\section*{Resin bleed over an exposed silicon die: response to changed conditions}

\subsection*{The question}

A mould face lies parallel to the top of a silicon die, with a clearance of 3 $\mu$m between them. Resin at a packing pressure of 5 MPa enters the clearance along a straight die edge and runs inward until cure stops it. I want to know how the final bleed length responds when I change one condition at a time: the clearance, the pressure, the resin, the mould temperature, the timing of the pressure, and finally the presence of any packing pressure at all. For each change I predict the sign and the scaling first and then compute.

\subsection*{Premises and the length law}

I write $c$ for the clearance, $P$ for the pressure at the die edge above that of the gas ahead of the front, and $L(t)$ for the wetted length measured inward from the edge. My premises are these.
\begin{itemize}
\item The flow is one-dimensional, creeping and incompressible, with no slip on two rigid parallel faces, and $L\gg c$.
\item The resin in the gap is Newtonian and free of filler. Its viscosity $\mu(t)$ depends on time alone, so all of it shares one temperature and one cure history.
\item The gas ahead of the front is vented and keeps its pressure.
\item Capillary pressure is left out until the last change, where I put it back.
\item Fronts from opposite edges do not meet. I assume a die 12 mm wide, and every length computed below is less than half of that.
\end{itemize}

Incompressibility in a uniform gap makes the pressure gradient uniform, equal to $-P/L$. With $z$ measured across the gap, the momentum balance and its no-slip solution are
\begin{equation}
\mu\,\frac{d^2u}{dz^2}=-\frac{P}{L},\qquad u(z)=\frac{P}{2\mu L}\,z(c-z).
\end{equation}
The front advances at the mean of this profile:
\begin{equation}
\frac{dL}{dt}=\frac{1}{c}\int_0^c u\,dz=\frac{c^2P}{12\,\mu L}.
\label{speed}
\end{equation}
I multiply by $L$ and integrate from a dry gap, $L(0)=0$, at constant $P$:
\begin{equation}
L(t)=c\,\sqrt{\frac{P\,\Phi(t)}{6}},\qquad \Phi(t)=\int_0^t\frac{dt'}{\mu(t')}.
\label{law}
\end{equation}
The cure enters through $\Phi$, the time integral of the fluidity, and through nothing else. For small changes the logarithm of (\ref{law}) gives
\begin{equation}
\frac{dL}{L}=\frac{dc}{c}+\frac12\frac{dP}{P}+\frac12\frac{d\Phi}{\Phi}.
\label{sens}
\end{equation}
One percent of clearance therefore moves the front as far as two percent of pressure.

\subsection*{The reference case}

I need a cure law. I take a model resin whose viscosity grows exponentially from the moment it enters the gap,
\begin{equation}
\mu(t)=\eta\,e^{t/\tau},\qquad \Phi(t)=\frac{\tau}{\eta}\left(1-e^{-t/\tau}\right),\qquad \Phi(\infty)=\frac{\tau}{\eta},
\label{cure}
\end{equation}
with an assumed starting viscosity $\eta=$ 10 Pa\,s and an assumed cure time $\tau=$ 10 s at a mould temperature of 448 K. The fluidity integral converges, so the front has a finite final length even though the pressure is never released:
\begin{equation}
L_\infty=c\,\sqrt{\frac{P\tau}{6\eta}}.
\label{final}
\end{equation}
For the reference case this is 2.74 mm, or 913 clearances. All lengths in these notes belong to this model resin. The ratios for changed clearance and changed constant pressure follow from (\ref{law}) and hold for any $\mu(t)$ that the change leaves alone.

\subsection*{Change 1: a wider clearance}

\textbf{Question.} The clearance becomes 4.5 $\mu$m. Pressure and resin stay as they were. What happens to the bleed length, and to the volume of resin on the die?

\textbf{Reasoning.} The front must go further, because a wider gap resists less. Equation (\ref{speed}) has $c^2$ in it, which suggests a quadratic response. But that factor compares speeds at equal length. A front that has run further also has a flatter pressure gradient behind it, and this takes back part of the gain. What grows as $c^2$ is $L^2$, so $L$ is linear in $c$. The volume per unit length of edge is $cL$, and that one is quadratic.

\textbf{Calculation.} The length ratio equals the clearance ratio, 1.50. The front stops at 4.11 mm, which is 50 percent further in. The volume is multiplied by 2.25.

\subsection*{Change 2: a higher packing pressure}

\textbf{Question.} The pressure is raised to 8 MPa over the original clearance. How much further does the resin run? And which pressure would undo the wider clearance of change 1?

\textbf{Reasoning.} The sign is again positive, but the response is weaker than linear, since $L\propto\sqrt P$. The small-change rule (\ref{sens}) would give half the relative pressure rise, 30 percent. A square root lies below its tangent, so the true figure must be smaller than that. For the second part, $c^2P$ has to stay constant: the pressure must fall by the square of the clearance ratio.

\textbf{Calculation.} The ratio is
\begin{equation}
\frac{L'}{L}=\sqrt{\frac{P'}{P}}=1.26,
\end{equation}
so the length grows by 26.5 percent to 3.46 mm. To hold the reference length with the clearance of 4.5 $\mu$m, I have to lower the pressure to
\begin{equation}
P'=P\left(\frac{c}{c'}\right)^2=2.22\ \mathrm{MPa}.
\end{equation}

\subsection*{Change 3: a thicker resin that cures more slowly}

\textbf{Question.} I swap the resin for one with twice the starting viscosity and twice the cure time. Clearance and pressure are the reference values. Does the bleed get shorter?

\textbf{Reasoning.} The higher viscosity slows the front at every given length, and the longer cure time lets it run for longer. Equation (\ref{final}) contains the two properties as the quotient $\tau/\eta$, which has not changed. The final length is therefore the same. The time needed to get there is not, because $\tau$ alone sets the clock in (\ref{cure}).

\textbf{Calculation.} The final length stays at 2.74 mm. For the clock I ask when the front has covered nine tenths of its final run. From (\ref{law}) and (\ref{cure}), $L/L_\infty=\sqrt{1-e^{-t/\tau}}$, hence
\begin{equation}
t_{9/10}=-\tau\,\ln\!\left[1-\left(\tfrac{9}{10}\right)^2\right].
\end{equation}
This is 16.6 s for the reference resin and 33.2 s for the substitute. A short trial that is stopped before cure would rank the substitute as the better resin, although the two final lengths are equal.

\subsection*{Change 4: a hotter mould}

\textbf{Question.} The mould temperature rises from 448 K to 463 K. The resin is thinner when hot. Does it bleed further?

\textbf{Reasoning.} Two things happen. Heat lowers $\eta$, which lengthens the bleed, and it shortens $\tau$, which cuts the bleed off earlier. I describe both by Arrhenius laws,
\begin{equation}
\eta\propto e^{E_v/RT},\qquad \tau\propto e^{E_c/RT},
\end{equation}
with an assumed flow energy $E_v=$ 40 kJ/mol and an assumed cure energy $E_c=$ 70 kJ/mol. The quotient $\tau/\eta$ then varies as $e^{(E_c-E_v)/RT}$. With $E_c>E_v$ the loss of time outweighs the gain in fluidity, and the hotter mould gives the \emph{shorter} bleed. With $E_c<E_v$ the sign would turn round.

\textbf{Calculation.} The starting viscosity falls to 7.06 Pa\,s and the cure time to 5.44 s. At fixed clearance,
\begin{equation}
\frac{L'}{L}=\exp\!\left[\frac{E_c-E_v}{2R}\left(\frac1{T'}-\frac1T\right)\right]=0.878.
\label{temp}
\end{equation}
The final length drops by 12.2 percent to 2.40 mm.

The intuition that thin resin runs faster is still right at the start. Let $\rho(t)$ be the squared length in the hot mould divided by that in the reference mould:
\begin{equation}
\rho(t)=\frac{\tau'\eta}{\eta'\tau}\;\frac{1-e^{-t/\tau'}}{1-e^{-t/\tau}}.
\end{equation}
Its logarithmic derivative is $g(1/\tau')-g(1/\tau)$ with $g(\lambda)=\lambda/(e^{\lambda t}-1)$. This $g$ decreases with $\lambda$, and $\tau'<\tau$, so $\rho$ falls steadily. It starts at $\eta/\eta'>1$ and ends at $\tau'\eta/(\eta'\tau)<1$, and so it passes through 1 once. The hot front leads until 11.1 s and trails from then on.

The front in the mould at 463 K is compared with the one in the reference mould at 448 K in the plot of wetted length against time, on a logarithmic time axis, with the clearance held at 3 $\mu$m and the pressure at 5 MPa. The hot front is ahead at first, but it levels off sooner, and after the marked crossing the reference front runs on to the greater final length.

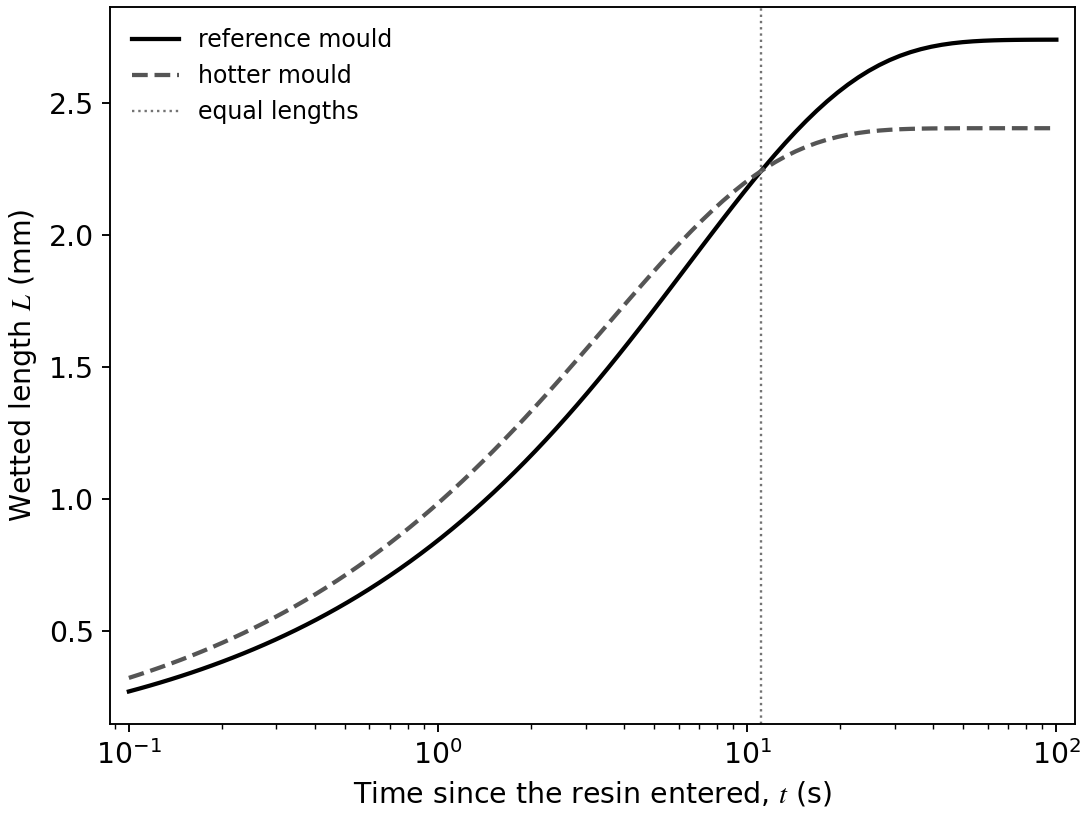

\textbf{Does the silicon itself matter?} A hotter die is thicker, which narrows the clearance. I assume a die thickness $d=$ 775 $\mu$m, a fixed spacing between die back and mould face, and free expansion. For the expansion coefficient $\alpha$ of silicon I take the compiled value of 2.6 ppm/K (293 K, Kaye and Laby Online) and keep it constant up to the mould temperature as a model premise. The reference clearance is the one present at 448 K. Then
\begin{equation}
\Delta c=-\alpha d\,(T'-T)=-0.0302\ \mu\mathrm{m}.
\end{equation}
Since $L$ is linear in $c$, this shortens the bleed by a further factor 0.9899, a cut of 1.01 percent. It has the same sign as the cure effect and is smaller. Together they leave 2.38 mm, a total drop of 13.1 percent.

\textbf{Combined with change 2.} Clearance, pressure and fluidity integral enter (\ref{law}) as factors, so their ratios multiply. With the pressure of 8 MPa and the hotter mould together, the ratio to the reference is 1.10. The extra heat gives back part of what the extra pressure adds, but not all of it.

\subsection*{Change 5: a spell of low pressure}

\textbf{Question.} I return to the reference mould and lower the pressure to 1 MPa for 5 s. In one run the low spell comes first. In another it starts 5 s after the resin has entered. Which run bleeds less?

\textbf{Reasoning.} Equation (\ref{speed}) holds at each instant, so a pressure that varies in time goes under the integral:
\begin{equation}
L_\infty^2=\frac{c^2}{6}\int_0^\infty\frac{P(t)}{\mu(t)}\,dt.
\label{history}
\end{equation}
Pressure counts with the fluidity of its moment as weight. The fluidity is greatest at the start, so the early spell must save more than a late one of equal depth and duration. Both must shorten the bleed.

\textbf{Calculation.} I write $q$ for the low pressure divided by the packing pressure and $s$ for the duration of the spell divided by $\tau$. The low spell removes the fraction $1-q$ of the integrand while it lasts, so
\begin{equation}
\left(\frac{L'}{L}\right)^2_{\rm early}=1-(1-q)\left(1-e^{-s}\right),
\end{equation}
\begin{equation}
\left(\frac{L'}{L}\right)^2_{\rm late}=1-(1-q)\left(e^{-s}-e^{-2s}\right).
\end{equation}
The early spell gives a length ratio of 0.828, a saving of 17.2 percent. The late spell gives 0.899, a saving of 10.1 percent. In terms of $L^2$ the late saving is the early one times $e^{-s}$, which is the decay of the fluidity over the delay.

\subsection*{Change 6: no packing pressure}

\textbf{Question.} The packing pressure is taken away altogether, and the resin at the die edge sits at the pressure of the gas. Does the bleed vanish, as (\ref{law}) says? And is it still linear in $c$?

\textbf{Reasoning.} Here the omitted capillary pressure is all that remains. For a liquid of surface tension $\sigma$ that wets both faces at zero contact angle, the meniscus is a half cylinder of radius $c/2$, and it pulls with
\begin{equation}
P_c=\frac{2\sigma}{c}.
\end{equation}
This adds to $P$ in (\ref{speed}), and the final length becomes
\begin{equation}
L_\infty=\sqrt{\frac{\left(c^2P+2\sigma c\right)\tau}{6\eta}}.
\label{cap}
\end{equation}
With $P=0$ a wetting resin still creeps in, so the bleed does not vanish. The dependence on clearance weakens: a wider gap resists less but also pulls less, and $L\propto\sqrt c$ is left.

\textbf{Calculation.} With an assumed constant surface tension of 0.03 N/m, $P_c$ is 20 kPa at the reference clearance. The length without packing pressure is
\begin{equation}
L_\infty=\sqrt{\frac{\sigma c\,\tau}{3\eta}}=0.173\ \mathrm{mm},
\end{equation}
which is 6.32 percent of the reference length.

The same formula tests the premise behind the other changes. At 5 MPa the capillary pull lengthens the reference bleed by 0.200 percent. The local exponent of the clearance follows from (\ref{cap}):
\begin{equation}
\frac{d\ln L_\infty}{d\ln c}=\frac{cP+\sigma}{cP+2\sigma}.
\end{equation}
It tends to 1 for $P\gg P_c$ and equals $1/2$ for $P=0$. For the reference case it is 0.9980, so the linear law in $c$ is justified there by the numbers of the model.

\subsection*{Signs and sizes side by side}

The table lists final lengths relative to the reference length of 2.74 mm. Capillary pressure is included in the last row alone.

\begin{center}
\begin{tabular}{lll}
\hline
Change & Scaling used & $L'/L$ \\
\hline
Clearance 4.5 $\mu$m & $c$ & 1.50 \\
Pressure 8 MPa & $P^{1/2}$ & 1.26 \\
$\eta$ and $\tau$ both doubled & $(\tau/\eta)^{1/2}$ & 1 \\
Mould at 463 K, die expansion included & $c\,(\tau/\eta)^{1/2}$ & 0.869 \\
Low pressure for the first 5 s & Eq. (\ref{history}) & 0.828 \\
The same spell, delayed by 5 s & Eq. (\ref{history}) & 0.899 \\
No packing pressure & $(\sigma c\,\tau/\eta)^{1/2}$ & 0.0632 \\
\hline
\end{tabular}
\end{center}